QUESTION

How much germanium is lost when the pad takes off GeO₂?

I am working through a model of chemical-mechanical polishing. The slurry oxidises a flat germanium crystal to GeO₂, and the pad abrades the oxide while new oxide forms underneath the pad. In my run the abraded oxide adds up to a thickness of 100 nm, and I want the thickness of germanium that this has cost.

I first multiplied by the density of the oxide over the density of the crystal. Then I doubted it, because the oxide also carries oxygen. What is the right factor? Does it matter that the run starts on a bare crystal? And what changes if part of the germanium dissolves and never enters the oxide?

ANSWER

The factor is a ratio of volumes per germanium atom. If all the germanium that leaves the crystal enters the oxide, and the oxide film is as thick at the end as at the start, then abrading a total oxide thickness x lowers the crystal by

  αx, with α = (M_c/ρ_c) / (M_ox/ρ_ox).

Here ρ_c and ρ_ox are the densities of crystal and oxide, and M_c and M_ox are their molar masses per host atom. The host atom is the element counted in the balance, which is the cation of the oxide; here it is Ge.

Conventions for all the problems:

• The surface is flat, its area A is fixed, and everything moves along the surface normal.
• Both densities are uniform and constant in time.
• c is the depth by which the crystal–oxide interface has moved into the crystal.
• h is the oxide thickness present, g the total oxide thickness grown, and x the total oxide thickness removed. All of them are lengths.
• Oxide leaves the film by abrasion alone.
• In Problems 1 to 4 every host atom that leaves the crystal enters the film.

PROBLEM 1. Counting host atoms in a layer

A crystal has p host atoms in its formula unit and formula mass F_c (mass per mole of formula units). Its oxide has q host atoms in its formula unit and formula mass F_ox. How many moles of host atoms are in a crystal layer of thickness c and in an oxide layer of thickness g?

Solution. One mole of host atoms belongs to 1/p mole of crystal formula units, so the crystal mass per mole of host atoms is M_c = F_c/p. In the same way M_ox = F_ox/q. The volumes per mole of host atoms are

  V_c = M_c/ρ_c and V_ox = M_ox/ρ_ox.

The layers have volumes Ac and Ag. They therefore hold

  n_c = Ac/V_c and n_ox = Ag/V_ox

moles of host atoms.

For an oxide with two host atoms in its formula, M_ox is half the formula mass. For Ge and GeO₂, p = q = 1, and the formula masses can be used as they stand.

The density ρ_ox is that of the film, with its pores. If a fraction φ of the film volume is empty pores and the solid between them has density ρ_s, then ρ_ox = (1 − φ)ρ_s, and V_ox is larger than the pore-free value by the factor 1/(1 − φ).

PROBLEM 2. Growing a film on a bare crystal

An oxide film of thickness g grows on a bare crystal, with no abrasion. How deep does the interface move, and where does the outer surface end up?

Solution. The host atoms now in the film are those that have left the crystal, so n_c = n_ox:

  Ac/V_c = Ag/V_ox.

Solving for c gives

  c = (V_c/V_ox) g = αg.

The balance uses numbers of atoms alone. It therefore holds whether the new oxide forms at the interface or at the outer surface.

The outer surface lies a distance g above the interface, and the interface lies αg below the original crystal surface. The outer surface thus stands at the height

  g − αg = (1 − α)g

above the original one. For α < 1 the surface rises as the crystal oxidises. If the whole film is then stripped, the bare crystal surface is exposed at the depth αg.

PROBLEM 3. Abrade, then let the film grow back

A crystal carries an oxide film of thickness h₀. The pad removes a thickness x ≤ h₀, and the film then grows back to h₀. How far have the interface and the outer surface moved? What is the balance if the final thickness h differs from h₀?

Solution. Take the two steps in turn.

Step 1, abrasion: the outer surface drops by x. The interface stays where it is, since no crystal has been oxidised.

Step 2, regrowth: an oxide thickness x is formed. By Problem 2 the interface moves down by αx and the outer surface moves up by (1 − α)x.

The net drop of the outer surface is

  x − (1 − α)x = αx,

which equals the drop of the interface. The abraded thickness x is therefore not the thickness by which the wafer has become thinner; that thickness is αx. Repeating the cycle adds the drops, so αx also holds when x is the sum over many cycles.

For a general final thickness, the oxide balance reads

  h = h₀ + g − x, so g = x + h − h₀.

With c counted from the start of polishing, Problem 2 gives c = αg, or

  c = α(x + h − h₀).

The term αx is the crystal that went into the removed oxide. The term α(h − h₀) is the crystal stored in the change of the film.

PROBLEM 4. Oxidation and abrasion at the same time

The pad removes oxide at a constant rate R. The film grows at the rate G₀ exp(−h/λ), where G₀ is the growth rate on the bare crystal and λ is a length. Let G₀ > R, and let the run start on a bare crystal. Find h(t), the consumed crystal c(t) and the final rate of consumption.

Solution. The thickness obeys

  dh/dt = G₀ exp(−h/λ) − R.

Set u = exp(h/λ). Then du/dt = (u/λ) dh/dt, which gives the linear equation

  du/dt = (G₀ − Ru)/λ.

With r = G₀/R, the difference u − r decays at the rate R/λ. The bare start means u(0) = 1, so

  u(t) = r − (r − 1) exp(−Rt/λ),
  h(t) = λ ln u(t).

As t grows, u tends to r, and the film approaches the thickness h* = λ ln r.

The crystal is consumed at α times the growth rate of the oxide:

  dc/dt = αG₀/u.

The equation for h says that G₀/u = R + dh/dt. Integrating from the bare start gives

  c(t) = α[Rt + h(t)].

This is the balance of Problem 3 with x = Rt and h₀ = 0. The rate dc/dt begins at αG₀ and falls to αG₀/r = αR as u rises from 1 to r. The bare start thus adds αh(t) to the consumed crystal, and this addition approaches the constant αh*.

The final rate does not depend on the exponential growth law. Whenever h is constant, growth and abrasion balance, and the crystal recedes at αR.

PROBLEM 5. Some of the host dissolves

Of the host atoms that leave the crystal, a constant fraction f enters the film, with 0 < f ≤ 1. The rest goes directly into the slurry. The film has the same thickness at the start and at the end. How much crystal is consumed when an oxide thickness x is abraded, and how much of it dissolved?

Solution. Since the film thickness is unchanged, the oxide grown equals the oxide removed, g = x. The film receives f times the host atoms lost by the crystal:

  f Ac/V_c = Ax/V_ox.

Hence

  c = αx/f.

Complete retention, f = 1, returns c = αx. For f < 1 the loss is larger, so αx is the least crystal consumption compatible with a removed oxide thickness x and an unchanged film.

The dissolved part, expressed as a crystal thickness, is

  (1 − f)c = c − αx.

If c and x are both measured, the retained fraction follows as f = αx/c. If the film thickness changes from h₀ to h, the grown oxide is x + h − h₀, and the consumption becomes c = α(x + h − h₀)/f.

PROBLEM 6. Germanium oxidised to GeO₂

Use the atomic masses 72.63 amu for Ge and 15.999 amu for O. The model crystal has an assumed density of 5.3 g/cm³, and the model oxide film an assumed density of 3.6 g/cm³. The pad removes oxide at 0.5 nm/s for 200 s.

(a) Find α.
(b) Find the germanium consumed if the film thickness is the same at the start and at the end.
(c) Find the germanium consumed if the run starts bare, with the growth law of Problem 4 and the assumed values G₀ = 1.5 nm/s and λ = 1 nm.
(d) Compare the result of (b) with the density-ratio estimate, and check the masses.
(e) In another run with the same abraded thickness and an unchanged film, the interface is found to have receded by 60 nm. Find the retained fraction f.

Solution.

(a) Each formula unit of GeO₂ holds one Ge atom, so the oxide mass per host atom is

  m(Ge) + 2m(O) = 104.63 amu.

Multiplying the masses per atom by Avogadro's constant gives M_c and M_ox. The volumes per mole of Ge are then

  V_c = 13.70 cm³/mol in the crystal,
  V_ox = 29.06 cm³/mol in the oxide,

and their ratio is

  α = V_c/V_ox = 0.472.

Since α is proportional to ρ_ox and to 1/ρ_c, this value belongs to the two assumed densities. A film density lower by some percentage lowers α by the same percentage.

(b) The abraded oxide thickness is x = Rt = 100 nm. With complete retention and an unchanged film,

  c = αx = 47.15 nm.

The wafer becomes thinner by this amount, not by x.

(c) Here r = G₀/R = 3, and the film at the end of the run is

  h = λ ln[r − (r − 1) exp(−Rt/λ)] = 1.10 nm

thick. The consumed germanium is

  c = α(x + h) = 47.67 nm.

The difference from (b), αh = 0.518 nm, is the germanium held in the film that remains on the wafer.

Does the extra germanium consumed after a bare start keep growing during the run? The plot shows the consumed germanium over the first seconds for a bare start and for an unchanged film, together with their difference αh, at R = 0.5 nm/s, G₀ = 1.5 nm/s, λ = 1 nm and the two assumed densities. The bare start consumes germanium faster at first, but αh soon levels off, and from then on the two consumption curves run parallel.

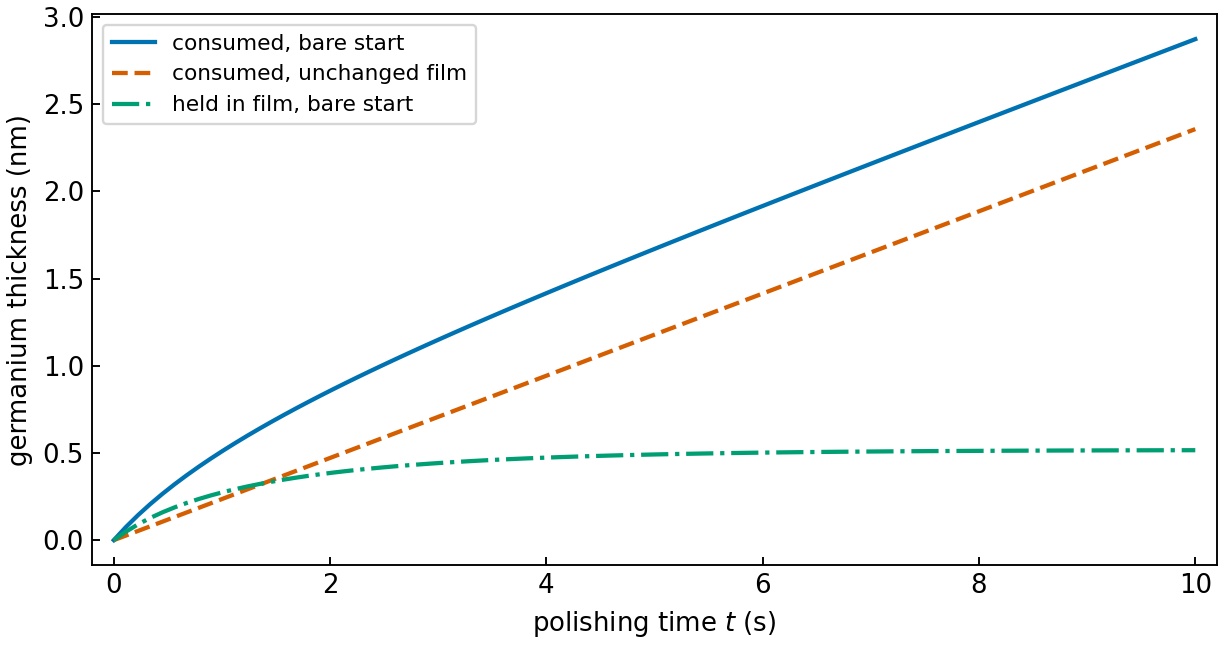

(d) The density ratio is ρ_ox/ρ_c = 0.679, which would give a loss of 67.9 nm. The correct factor can be written as

  α = (M_c/M_ox)(ρ_ox/ρ_c).

The density ratio leaves out M_c/M_ox = 0.694, the mass fraction of Ge in GeO₂. It treats the oxygen in the abraded oxide as if it had come out of the crystal, and so it overestimates the loss by the factor M_ox/M_c = 1.44.

The masses per area confirm this for the unchanged film of (b):

  oxide abraded: ρ_ox x = 0.360 g/m²
  germanium lost by the crystal: ρ_c αx = 0.250 g/m²
  oxygen in the abraded oxide: 0.110 g/m²

The last two add up to the first. With an unchanged film, the net mass lost by the wafer is the germanium term alone, because the oxygen was taken up from the slurry.

(e) By Problem 5,

  f = αx/c = 0.786.

The dissolved germanium corresponds to a crystal thickness of c − αx = 12.85 nm.

For your run, which starts on a bare crystal, the model with complete retention therefore gives the germanium loss found in (c). If a constant fraction f is retained and the abraded and final film thicknesses are the same, divide that loss by f.